APPENDIX. The matching condition behind the gap between Peck and exponential humidity extrapolations

1. Result and premises

Two rate laws are compared for filament failures in a model laminate. The Peck law sets the failure rate proportional to RHⁿ, with n > 0. The exponential law sets it proportional to exp(b·RH). Temperature, voltage and conductor spacing are the same at every humidity, so their factors cancel in all ratios below. The life is taken as inversely proportional to the rate, and the acceleration factor AF is the life at the use humidity RHu divided by the life at the stress humidity RHs.

Write r = RHu/RHs, with 0 < r < 1. If the two laws agree in rate and in slope at RHs, then b = n/RHs and

AF_Peck/AF_exp = exp(n[r − 1 − ln r]).   (1)

The bracket is positive for every r between 0 and 1: it vanishes at r = 1, and its derivative 1 − 1/r is negative below r = 1. Under these premises the Peck law predicts the longer use life.

The assumption examined here is the agreement in slope at the stress humidity. A slope at a point is a limit, whereas a test program yields rates at separate humidities. If the exponential law is instead fitted to rates at two humidities, b changes, and the gap changes with it.

2. Where the assumption enters

Let x = RH/RHs and β = b·RHs, and let ks be the common rate at the stress humidity. Agreement in rate at x = 1 gives

ln(k_Peck/ks) = n ln x,
ln(k_exp/ks) = β(x − 1).

At the use humidity x = r, and ln AF is the negative of these logarithms:

ln AF_Peck = −n ln r,
ln AF_exp = β(1 − r).

The logarithmic gap G = ln(AF_Peck/AF_exp) is therefore

G = −n ln r − β(1 − r).   (2)

Up to this point no slope has been matched. Agreement in rate has fixed the prefactor of the exponential law and has left β free. The slope condition now supplies β. Because the rates are equal at x = 1, equal slopes there mean equal logarithmic slopes. The logarithmic slope of the Peck law is n/x, which is n at x = 1, and that of the exponential law is β. Hence β = n, and equation (2) becomes

G₀ = n(r − 1 − ln r),   (3)

which is the logarithm of equation (1). The assumption thus enters through the single replacement β = n. Geometrically, the exponential law is a straight line in a plot of ln k against RH, and the assumption makes this line the tangent to the Peck curve at the stress humidity.

3. Dropping the assumption: two test humidities

Let the second test be run at

RH₂ = (1 − δ)RHs, with δ < 1 and δ ≠ 0.

A positive δ means a drier second test and a negative δ a wetter one. Let q be the rate at RHs divided by the rate at RH₂. Both laws are required to reproduce q, and both keep the measured rate at RHs. The Peck law then gives

ln q = −n ln(1 − δ),

and the exponential law gives

ln q = βδ.

Equating the two yields

β = n·c(δ), with c(z) = −ln(1 − z)/z and c(0) = 1.   (4)

The tangent has become a chord through two points of the Peck curve. The exponent n is the same number in the tangent and chord versions, so the difference between them comes from β alone.

The factor c has a useful integral form. For z < 1,

c(z) = ∫₀¹ dt/(1 − zt).

Differentiation under the integral gives c′(z) = ∫₀¹ t dt/(1 − zt)², which is positive. So c increases with z. It exceeds 1 for a drier second test and lies below 1 for a wetter one.

Now write ε = 1 − r for the relative humidity step from stress to use. Since −ln r = ε·c(ε), equations (2) and (4) give

G = nε[c(ε) − c(δ)].   (5)

The tangent result (3) has the same form with c(δ) replaced by 1:

G₀ = nε[c(ε) − 1].

The full correction to the logarithmic gap is the difference,

ΔG = G − G₀ = −nε[c(δ) − 1].   (6)

4. The first correction

For |δ| < 1, expanding 1/(1 − δt) as a geometric series and integrating term by term gives

c(δ) = 1 + δ/2 + δ²/3 + δ³/4 + …

Insertion in equation (6) gives the first correction

ΔG₁ = −nεδ/2 = −n(RHs − RHu)(RHs − RH₂)/(2RHs²).   (7)

To first order in δ, the ratio of acceleration factors is therefore

AF_Peck/AF_exp ≈ exp(n[r − 1 − ln r] − n(1 − r)δ/2).   (8)

The sign follows from the curvature of the Peck law. Its logarithmic slope n/x is steeper at lower humidity. A drier second test brings some of that steeper slope into the exponential fit, which raises the exponential acceleration factor and reduces the gap. A wetter second test does the reverse.

The size of the omitted terms can be bounded. For 0 < δ < 1 they sum to

−nε(δ²/3 + δ³/4 + …).

Each coefficient in the parentheses is at most 1/3, so the sum of the geometric series gives

|ΔG − ΔG₁| ≤ nεδ²/[3(1 − δ)].   (9)

The omitted terms have the same sign as ΔG₁ when δ is positive. Equation (7) then understates the magnitude of the full correction.

Another reading of equation (7) comes from writing equation (4) as b = n/RHm, where

RHm = RHs/c(δ) = (RHs − RH₂)/ln(RHs/RH₂).

This is the logarithmic mean of the two test humidities. The chord has the slope that the tangent to the Peck curve has at RHm. To first order in δ, RHm = RHs(1 − δ/2), which is the midpoint of the two test humidities. The first correction therefore moves the point of slope matching from the stress humidity to the midpoint, while the rates continue to agree at the stress humidity.

5. Why a small step can matter

The correction is linear in δ, but the gap it corrects is itself small when the use humidity is close to the stress humidity. Expanding both factors c in equation (5) gives

G = nε(ε − δ)[1/2 + (ε + δ)/3 + …].   (10)

Through second order in the two steps,

G ≈ (n/2)ε(ε − δ).

The tangent gap contributes nε²/2 and the correction contributes −nεδ/2. Their ratio has magnitude

|δ|/ε = |RHs − RH₂|/(RHs − RHu).

To this order, the condition for neglecting the correction is thus that the step between the tests be small compared with the step from stress to use. It is not enough that δ be small compared with 1. The exponent n cancels from the comparison.

Equation (5) also settles the sign of the gap without an expansion. Because c is increasing and ε is positive, three cases follow:

- If RHu lies below RH₂, then ε > δ and G > 0. The Peck law predicts the longer use life.
- If RHu equals RH₂, then G = 0. Both laws reproduce the rate measured there.
- If RHu lies between RH₂ and RHs, then ε < δ and G < 0. The exponential law predicts the longer use life.

The ordering of the two predictions in equation (1) therefore depends on the slope condition. With two-point matching it holds when the use humidity lies below both test humidities, and it reverses when the use humidity lies between them.

6. Size for the laminate

The exponent is n = 4, the stress humidity is 87 % and the use humidity is 65 %. Hence r = 0.7471 and ε = 0.2529. With slopes matched at the stress humidity,

AF_Peck = 3.21,
AF_exp = 2.75,
G₀ = 0.1546,
AF_Peck/AF_exp = 1.167.

For the two-point fit, take an assumed second test humidity of 77 %. Then δ = 0.1149, and equation (7) gives

ΔG₁ = −4 × 0.2529 × 0.1149/2 = −0.05813.

The first correction removes 37.6 % of the logarithmic gap. The corrected ratio from equation (8) is 1.101.

The full expression (6) gives ΔG = −0.06301, and the ratio becomes 1.096. The terms beyond first order amount to −0.00488 in the logarithm, within the bound of 0.00503 from equation (9). The Peck acceleration factor is unchanged by the refit. The exponential one rises from 2.75 to 2.93.

The point of slope matching moves from 87 % to the logarithmic mean, RHm = 81.90 %. The midpoint of the two test humidities is 82.00 %.

The table repeats the calculation for further assumed second test humidities. Its last column uses the full expression (5).

RH₂ (%) | δ | ΔG₁ | ΔG | AF_Peck/AF_exp
92 | -0.057 | 0.0291 | 0.0280 | 1.200
82 | 0.057 | -0.0291 | -0.0302 | 1.132
77 | 0.115 | -0.0581 | -0.0630 | 1.096
70 | 0.195 | -0.0988 | -0.1139 | 1.041
60 | 0.310 | -0.1570 | -0.1995 | 0.956

In the first row the second test is wetter than the stress test, and the gap exceeds its tangent value. In the last row the use humidity lies between the two test humidities, and the ratio falls below 1. There the exponential law gives the longer life.

How far can the second test humidity be lowered before the two laws exchange their order? The plot shows AF_Peck/AF_exp against RH₂ from the full expression (5) and from the first-order form (8), with n = 4, RHs = 87 % and RHu = 65 % held fixed. The full ratio falls to 1 where RH₂ equals RHu, whereas the first-order curve lies above it on both sides of RHs and reaches 1 only at a lower RH₂.

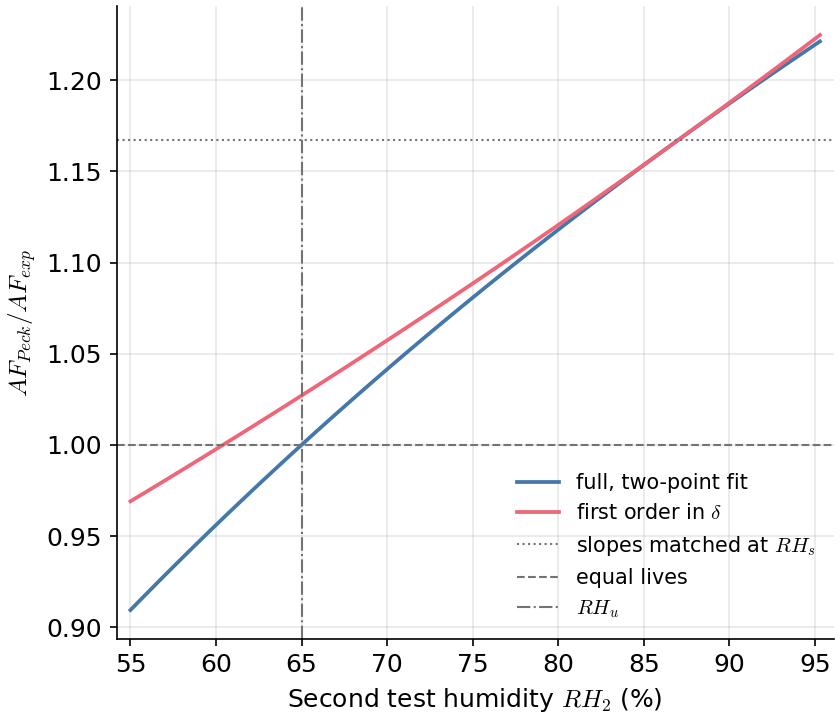

7. How close the second test must be

Equation (7) can be turned into a spacing rule. For a drier second test, the tangent formula overstates the ratio AF_Peck/AF_exp by the factor exp(−ΔG). If this factor may not exceed f, the first-order condition is

δ ≤ 2 ln f/(nε).   (11)

For an assumed limit f = 1.02, this allows δ = 0.0392, or a spacing of 3.41 percentage points of relative humidity. Solving the full condition nε[c(δ) − 1] = ln f gives 3.32 percentage points. The full condition is the stricter one because c(δ) − 1 exceeds δ/2 for positive δ.

Reducing the spacing has a cost when the rates carry errors. Let ln q have standard error s, and take the humidities as error-free. Since n = ln q/[−ln(1 − δ)], its standard error is

s_n = s/[−ln(1 − δ)].   (12)

At fixed s > 0 this grows without bound as δ tends to zero. The tangent slope cannot be approached by moving two tests together unless the error of the rate ratio is reduced as well.

For an assumed s = 0.05, a second test at 77 % gives s_n = 0.409. At the smaller spacing obtained from the full condition, s_n = 1.29. The closer pair reduces the slope correction and enlarges the uncertainty of the exponent.

The same error affects the extrapolated life and the gap differently. The standard error of ln AF_Peck is s_n(−ln r), which is 0.119 for the test pair at 87 % and 77 %. This is larger than the gap G = 0.0916 between the two laws. Both laws are fitted to the same q, however, so much of the error is common to their predictions. By equation (5), G is proportional to n at fixed humidities, and its standard error is

s_G = |G|·s_n/n.

For this pair s_G = 0.0094. An error in q rescales the gap but leaves its sign unchanged as long as the fitted n remains positive.

8. Form to use with two test humidities

When both laws are fitted to rates at RHs and RH₂, equation (5) can be written directly in the humidities:

AF_Peck/AF_exp = (RHs/RHu)ⁿ · exp(−n(RHs − RHu)/RHm),
RHm = (RHs − RH₂)/ln(RHs/RH₂).   (13)

As RH₂ tends to RHs, RHm tends to RHs and equation (1) is recovered. The first departure from that limit is the factor exp(−nεδ/2). For the laminate with the assumed second test at 77 %, this factor is 0.9435, and it lowers the predicted ratio from 1.167 to 1.101.